# The sharp front in a contact-liner exposure

A ruthenium precursor pulse must coat the wall of a cylindrical contact of depth $H$, diameter $d$ and aspect ratio $a=H/d$. If adsorption saturates behind a perfectly sharp front, the required exposure is

$$
Pt=\tfrac32\,K a^2\sqrt{2\pi m k T}.
$$

Here $P$ is the constant precursor pressure at the mouth, $t$ the pulse time, $m$ the molecular mass, $T$ the temperature, $k$ Boltzmann's constant, and $K$ the number of adsorbed molecules per wall area at saturation. This guide drops the sharp front and finds what the exposure gains.

**Premises kept throughout.** Molecules collide with the wall and not with each other, and leave it diffusely. Adsorption is irreversible. The diameter stays constant, the bottom disc takes up no molecules, the mouth adds no flow resistance, and the gas stored in the hole is left out of the balance.

## 1. Where the assumption enters

Let $\phi(x,t)$ be the number of molecules striking unit wall area per unit time at depth $x$. At the mouth, $\phi_0=P/\sqrt{2\pi mkT}$. The Knudsen diffusivity of a long cylinder is $d\bar v/3$, with mean speed $\bar v=\sqrt{8kT/(\pi m)}$, and the gas density is $4\phi/\bar v$. The molecular flow down the hole is therefore

$$
J=-\frac{\pi d^2}{4}\,\frac{4d}{3}\,\frac{\partial\phi}{\partial x}
=-\frac{\pi d^3}{3}\frac{\partial\phi}{\partial x}.
$$

**Predict:** the wall is full down to depth $\ell$ and bare below it. What is $\phi$ at $\ell$ if no molecule passes the front?

It is zero. This is the sharp-front assumption. The full wall above takes up nothing, so $J$ is uniform there and $\phi$ falls linearly from $\phi_0$ to zero. The arriving molecules advance the front:

$$
\pi d K\frac{d\ell}{dt}=\frac{\pi d^3}{3}\frac{\phi_0}{\ell}
\quad\Longrightarrow\quad
\phi_0t=\frac{3K}{d^2}\int_0^H \ell\,d\ell=\frac32Ka^2 .
$$

Multiplication by $\sqrt{2\pi mkT}$ gives the opening formula.

## 2. Let molecules pass the front

Now let a molecule that strikes a bare site stick with probability $s$, and let a molecule that strikes a filled site leave again. With $\theta$ the filled fraction of sites,

$$
K\frac{\partial\theta}{\partial t}=s\phi(1-\theta),
\qquad
\frac{d^2}{3}\frac{\partial^2\phi}{\partial x^2}=K\frac{\partial\theta}{\partial t}.
$$

The second equation says that the loss of flow along the hole equals the uptake by the wall.

**Predict:** both equations contain time. Which quantity would remove it?

The accumulated number of impacts per area does, $E(x,t)=\int_0^t\phi\,dt'$. For an initially bare wall, integration of both equations over time gives

$$
\theta=1-e^{-sE/K},\qquad
\frac{d^2}{3}\frac{\partial^2E}{\partial x^2}=K\theta .
$$

With $u=sE/K$ and $z=x/d$, this becomes

$$
\frac{d^2u}{dz^2}=3s\left(1-e^{-u}\right),
\qquad \left.\frac{du}{dz}\right|_{z=a}=0 .
$$

The slope vanishes at the bottom because the bottom disc takes up no molecules. The curvature is positive, so $u$ falls all the way down, and the bottom of the wall has the lowest coverage.

## 3. Set the target at the bottom

Let the bottom of the wall end with a bare fraction $\delta$, where $0<\delta<1$. Then $u(a)=\ln(1/\delta)$.

Write $w=u-\ln(1/\delta)$, the scaled dose in excess of the bottom's dose. Multiply the equation for $u$ by $du/dz$ and integrate from the bottom:

$$
\frac12\left(\frac{du}{dz}\right)^2=3s\,g(w),
\qquad g(w)=w-\delta\left(1-e^{-w}\right).
$$

Taking the negative root for $du/dz$ and integrating over the depth gives

$$
a\sqrt{6s}=\int_0^{w_0}\frac{dw}{\sqrt{g(w)}},
$$

where $w_0$ is the value of $w$ at the mouth.

**Predict:** if $\delta$ is small, what simple function can replace $g$?

It is $w$ itself. The error can be bounded: since $0\le 1-e^{-w}\le w$,

$$
(1-\delta)w\le g(w)\le w .
$$

Putting each bound into the integral gives

$$
(1-\delta)\,\tfrac32sa^2\le w_0\le\tfrac32sa^2 .
$$

The scaled dose at the mouth is $s\phi_0t/K=w_0+\ln(1/\delta)$. Hence

$$
(1-\delta)\frac32a^2+\frac1s\ln\frac1\delta
\;\le\;\frac{\phi_0t}{K}\;\le\;
\frac32a^2+\frac1s\ln\frac1\delta .
$$

At fixed $a$ and $s$, the gap between the bounds vanishes as $\delta\to0$. The first correction for nearly complete coverage is therefore the logarithm:

$$
\boxed{Pt\simeq K\sqrt{2\pi mkT}\left[\frac32a^2+\frac1s\ln\frac1\delta\right]}
$$

The added term is the dose that the bottom of the wall itself must receive. The sharp-front assumption sets this dose to zero, because it takes $\phi=0$ at the front until the front reaches the bottom.

## 4. Size in the contact

Take a 40:1 contact at 500 K, a mouth pressure of 10 Pa and a target coverage of 99% at the bottom of the wall, so $\delta=$ 0.01. The model precursor has an assumed mass of 300 amu, an assumed saturation uptake of 2 molecules per nm² and an assumed sticking probability of 0.01. The results belong to this model precursor.

**Predict:** does the correction amount to more or less than half of the sharp-front exposure?

| Contribution | In units of $K\sqrt{2\pi mkT}$ | Exposure (Pa s) | Pulse time (ms) |
|---|---:|---:|---:|
| Sharp front | 2400 | 0.706 | 70.6 |
| Correction | 461 | 0.135 | 13.5 |
| Sum | 2861 | 0.841 | 84.1 |

It is less than half. The correction adds

$$
\frac{2\ln(1/\delta)}{3sa^2}
$$

of the sharp-front exposure, which is 19.2%.

The integral condition for $w_0$ can also be solved numerically without replacing $g$. It gives $\phi_0t/K=$ 2853, against 2861 from the boxed formula. The two differ by 0.27%, and the numerical value lies between the two bounds.

**Predict:** double the aspect ratio and keep $K$, $s$, $\delta$, $m$ and $T$. What happens to each term?

The sharp-front term grows fourfold, while the correction stays the same. Its share of the sharp-front exposure drops to 4.80%. Halving $s$ instead doubles the correction and leaves the sharp-front term unchanged.

The three curves with the correction close in on the sharp-front line as the aspect ratio grows, and the smaller $s$ is, the deeper the contact must be before they do. They show the exposure from the boxed formula at $\delta=$ 0.01, 500 K, a molecular mass of 300 amu and an uptake of 2 molecules per nm².

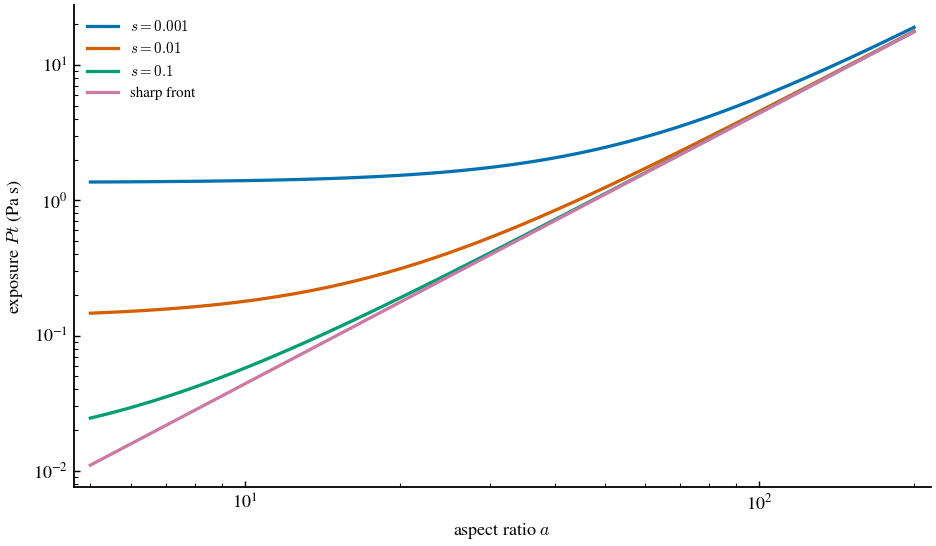

